Dear colleague,

The logarithmic formula for the shear around a filled trench assumes that the fill lies deep inside the crystal, whereas your isolation trench reaches the wafer surface. Here I drop that assumption, keep the others, and work out the change.

**Where depth enters**

Take a fill that is long in $z$, in plane strain, and bonded to its matrix. Both are linear and isotropic, with the same Young's modulus $E$, Poisson ratio $\nu$ and shear modulus $G$. The fill has a uniform stress-free strain $e$ in all three directions, positive for expansion; tension is positive. With $y$ pointing down from the surface, the fill has width $w$, height $D$ and its top at depth $h$. Its corners $(x_k,y_k)$, $k=1,\dots,4$, are $(-w/2,h)$, $(w/2,h)$, $(w/2,h+D)$ and $(-w/2,h+D)$, and $r_k$ is the distance from the field point to corner $k$.

A displacement $\mathbf u=\nabla\phi$ satisfies equilibrium if $\nabla^2\phi=e(1+\nu)/(1-\nu)$ inside the fill and $\nabla^2\phi=0$ outside. The stress is then $\sigma_{ij}=2G(\partial_i\partial_j\phi-\delta_{ij}\nabla^2\phi)$. Depth enters when we solve this with the Green function of the unbounded plane, $(\ln r)/2\pi$, where $r$ is the distance from source to field point. In terms of an Airy function $A$, with $\sigma_{xx}=\partial_y^2A$, $\sigma_{yy}=\partial_x^2A$ and $\sigma_{xy}=-\partial_x\partial_yA$, that solution is

$$A_0=-S\psi,\qquad \psi=\int_{\rm fill}\ln r\,dx'dy',\qquad S=\frac{Ee}{2\pi(1-\nu)}.$$

The mixed derivative undoes both integrations and leaves the four corner values:

$$\sigma_{xy}^{0}=S\ln\frac{r_1r_3}{r_2r_4}.\tag{1}$$

This diverges logarithmically at each corner. It also leaves tractions on the plane $y=0$, which a free surface cannot carry.

**Restoring the surface**

Both tractions vanish if $A=\partial_yA=0$ on $y=0$. Define the mirror potential $\bar\psi(x,y)=\psi(x,-y)$. It is harmonic for $y>0$, so $\bar\psi$ and $y\,\partial_y\bar\psi$ are biharmonic there and can be added without changing the misfit. On the surface $\bar\psi=\psi$ and $\partial_y\bar\psi=-\partial_y\psi$, so

$$A=-S\left(\psi-\bar\psi+2y\,\partial_y\bar\psi\right)$$

meets both conditions, and its stresses decay far away. The added shear is $\delta\sigma_{xy}=S(1+2y\,\partial_y)\,\partial_x\partial_y\bar\psi$. With $\bar r_k$ the distance to the mirrored corner $(x_k,-y_k)$, this is

$$\delta\sigma_{xy}=S\sum_{k=1}^{4}(-1)^k\left[\ln\bar r_k+\frac{2y(y+y_k)}{\bar r_k^{\,2}}\right].\tag{2}$$

For a buried fill, $h>0$, no $\bar r_k$ vanishes in the solid. The correction is then finite, and all four logarithms keep their coefficient.

To find its leading term, let the centre depth $c=h+D/2$ be much larger than $w$ and $D$. The mirror fill then acts as a line source, $\bar\psi\simeq\tfrac12wD\ln[x^2+(y+c)^2]$. Near the fill, where $y\simeq c$, the two parts of the added shear are $-SwDx/4c^3$ and $+3SwDx/4c^3$. The first correction is therefore

$$\delta\sigma_{xy}\simeq S\,\frac{wD\,x}{2c^3},\tag{3}$$

which is $Sw^2D/4c^3$ at the right-hand corners.

**The open trench**

For your trench $h=0$ and $c=D/2$, so we need the full expression (2). The top corners now coincide with their mirror images, and their logarithms cancel between (1) and (2). Approaching corner 2 along a ray at angle $\theta$ to the surface gives

$$\sigma_{xy}\to2S\sin^2\theta.\tag{4}$$

The divergence there is replaced by a bounded shear, equal to $2S$ along the sidewall.

At bottom corner 3 the mirror distances $\bar r_1,\dots,\bar r_4$ are $\sqrt{w^2+D^2}$, $D$, $2D$ and $\sqrt{w^2+4D^2}$. Put $t=w/D$ and $\ell=wD/\sqrt{w^2+D^2}$. Apart from terms that vanish as $r_3\to0$, the total shear is

$$\sigma_{xy}=S\left[\ln\frac{r_3}{\ell}+g(t)\right],\tag{5}$$

$$g(t)=1-\frac{2}{1+t^2}+\frac{4}{4+t^2}-\frac12\ln\frac{4(1+t^2)}{4+t^2}.$$

The surface adds the constant $Sg$. For a narrow trench $g\simeq11t^2/8$, so (1) is recovered at the bottom corners as $w/D\to0$.

**Size for oxide in silicon**

The compiled constants of Si (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. I make them isotropic by the Voigt average, with bulk modulus $(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$. This gives $E$ = 166 GPa and $\nu$ = 0.218, which the model assigns to the oxide too. I assume a misfit $e$ = 0.002, a width of 150 nm and a depth of 300 nm, so the stresses below are those of this model. The scale is $S$ = 67.4 MPa, and along the right sidewall we find:

| Depth (nm) | Unbounded, (1) (MPa) | Correction, (2) (MPa) | Total (MPa) |
|---|---|---|---|
| 5 | 221.6 | -87.8 | 133.8 |
| 150 | 0 | 43.1 | 43.1 |
| 295 | -221.6 | 18.0 | -203.6 |

At 5 nm from the corners, the surface lowers the magnitude of the shear by 40% at the top and by 8.1% at the bottom. At mid-depth, where (1) vanishes by symmetry, the correction is the whole shear.

Adding (2) to (1) along the right sidewall gives the profile plotted here, for the open trench with $w$ = 150 nm, $D$ = 300 nm and $S$ = 67.4 MPa. Toward the surface the two terms diverge with opposite signs, and their sum tends to the bounded value $2S$ = 135 MPa given by (4). Toward the bottom corner the correction stays finite, so the total keeps the logarithmic divergence of (1).

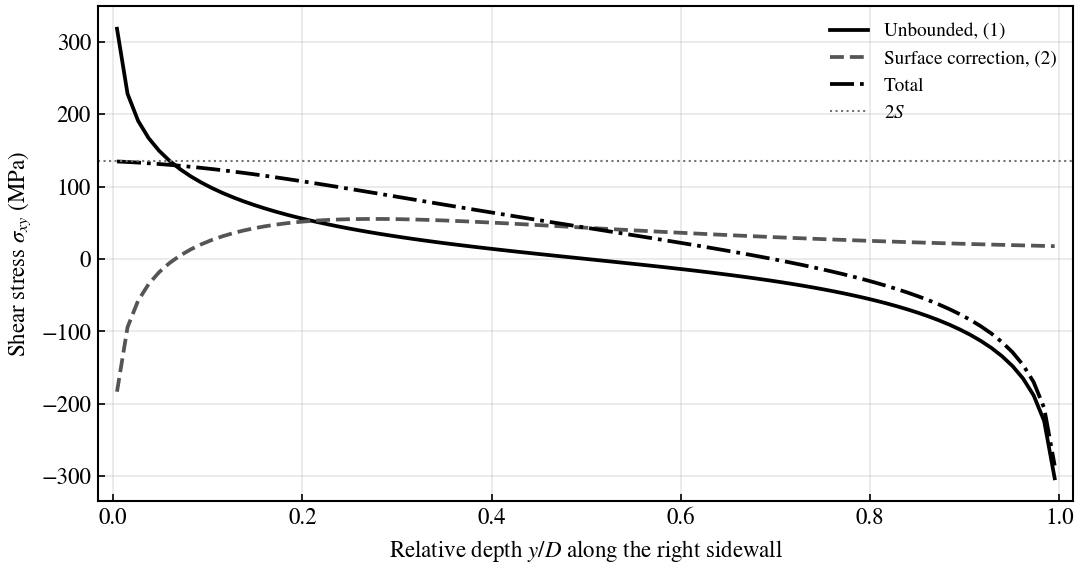

At the bottom corner itself $g$ = 0.260, an offset of 17.5 MPa. Burying the same fill under an assumed cover of 300 nm would cut that offset to 0.99 MPa, for which the leading term (3) gives 1.2 MPa.

In this model, with equal elastic constants in fill and matrix, (5) shows that the limiting slope of the shear against $\ln r_3$ at corner 3 of the open trench is still $S$. The straight line extrapolates to zero at $\ell\exp(-g)$ = 103 nm instead of $\ell$ = 134 nm.

Best regards